# Channel cracking: a wrong attempt and its repair

**The first attempt below is wrong: it drops a factor one half.**

A film of thickness $h$ on a substrate carries a uniform tension $\sigma$. Both are linear elastic, with remote boundaries held fixed. A channel crack normal to the tension cuts the film down to the interface, without debonding. The channel is long enough that its front advances with unchanged shape and its far wake is in plane strain.

The full opening there, at depth $z$, is $\delta(z)$, with mean $\bar\delta=h^{-1}\int_0^h\delta\,dz$. Let $U$ be the energy released per unit channel length and $G_{ss}$ that per unit crack area.

## The wrong attempt

1. Advancing the front in effect replaces an uncracked slice far ahead by a cracked slice far behind. Thus $G_{ss}=U/h$, independent of channel length.
2. $U$ equals the work needed to close the wake. The closing traction is $\sigma$, so $U=\sigma h\bar\delta$.
3. Hence $G_{ss}=\sigma\bar\delta$ **(wrong)**.

## The symptom

Model indium tin oxide on polyimide as a membrane of plane-strain modulus $\bar E$ on shear springs, of stiffness $k$ per unit area and unloaded before cracking.

At distance $x>0$ from the crack, the displacement $u$ leaves a film stress $\sigma_x=\sigma+\bar E\,du/dx$. Equilibrium, $h\,d\sigma_x/dx=ku$, with $\sigma_x(0)=0$ and $u(\infty)=0$, gives

$$u=\frac{\sigma\ell}{\bar E}e^{-x/\ell},\qquad \ell=\sqrt{\frac{\bar Eh}{k}},\qquad \bar\delta=2u(0)=\frac{2\sigma\ell}{\bar E}.$$

**Predict:** does the attempt conserve energy?

Put $U_0=\sigma^2\ell h/\bar E$. Counting both sides, the film loses

$$2\int_0^\infty\frac{h(\sigma^2-\sigma_x^2)}{2\bar E}\,dx=\tfrac32U_0,$$

while the springs gain $2\int_0^\infty\tfrac12ku^2\,dx=\tfrac12U_0$. This leaves $U=U_0$. The attempt claims $2U_0$, more than the film loses, so it violates energy conservation.

## The faulty line

**Predict:** what traction acts when closing begins?

Zero, because the open faces are free. Line 2 wrongly applies the final traction throughout the stroke.

## The mended derivation

Raise the traction as $\lambda\sigma$, with $\lambda$ running from 0 to 1. By linearity the remaining opening is $(1-\lambda)\delta$, so each increment closes the faces by $\delta\,d\lambda$:

$$U=\int_0^h\!\int_0^1\lambda\sigma\,\delta(z)\,d\lambda\,dz=\tfrac12\sigma h\bar\delta.$$

**Predict:** how much energy is released if a plane-strain edge crack instead deepens from $a=0$ to $a=h$?

The same amount, because the final elastic state is the same. Each increment releases $G_{\rm edge}(a)\,da$, where $G_{\rm edge}$ is the edge crack's energy release rate. Therefore

$$\boxed{G_{ss}=\frac1h\int_0^hG_{\rm edge}(a)\,da=\frac{\sigma}{2}\bar\delta.}$$

The spring model gives $G_{ss}=\sigma^2\ell/\bar E=U_0/h$, matching the energy balance.

## The size of the error

Take $h$ = 100 nm and $\sigma$ = 600 MPa. Assume $\bar E$ = 120 GPa, $k$ = 10 MPa/nm and a film toughness $\Gamma$ = 5 J/m². The results belong to this model, whose opening is $\bar\delta$ = 11.0 nm.

The channel advances when $G_{ss}\ge\Gamma$, so the critical stress is $\sigma_c=\sqrt{\Gamma\bar E/\ell}$.

**Predict:** is $\sigma_c$ also wrong by a factor of two?

| Quantity | Wrong | Mended |
|---|---|---|
| $G_{ss}$ (J/m²) | 6.57 | 3.29 |
| $\sigma_c$ (MPa) | 523 | 740 |

No: the slip doubles $G_{ss}$ but divides $\sigma_c$ by $\sqrt2$, making it 29.3% too low. At the chosen stress the attempt predicts a running channel, whereas the mended $G_{ss}$ lies below $\Gamma$.

The wrong parabola, twice as high as the mended one, reaches $\Gamma$ = 5 J/m² already at 523 MPa instead of 740 MPa. Both curves show $G_{ss}$ against the tension $\sigma$ in the spring model, with $h$ = 100 nm, $\bar E$ = 120 GPa and $k$ = 10 MPa/nm held fixed. They disagree on whether the channel runs only between the two crossings, where the chosen 600 MPa lies.

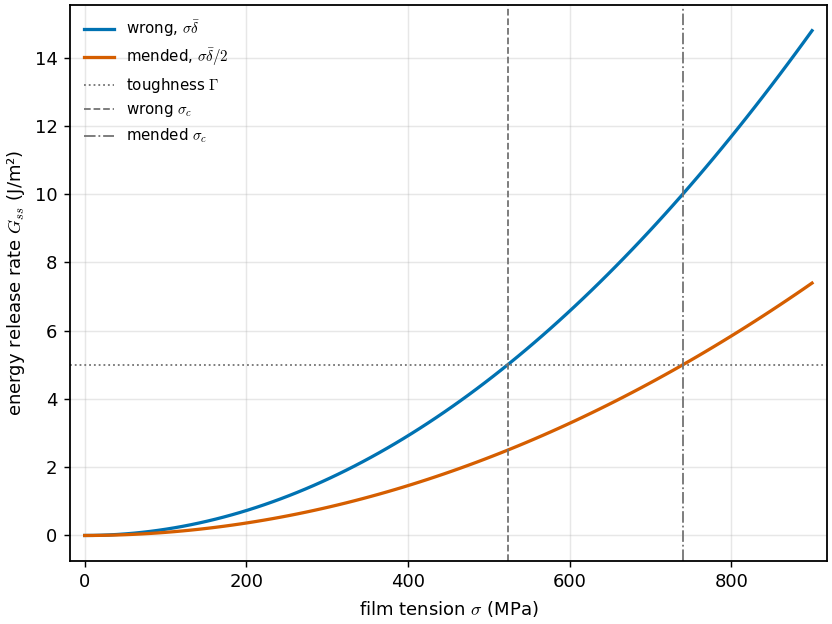

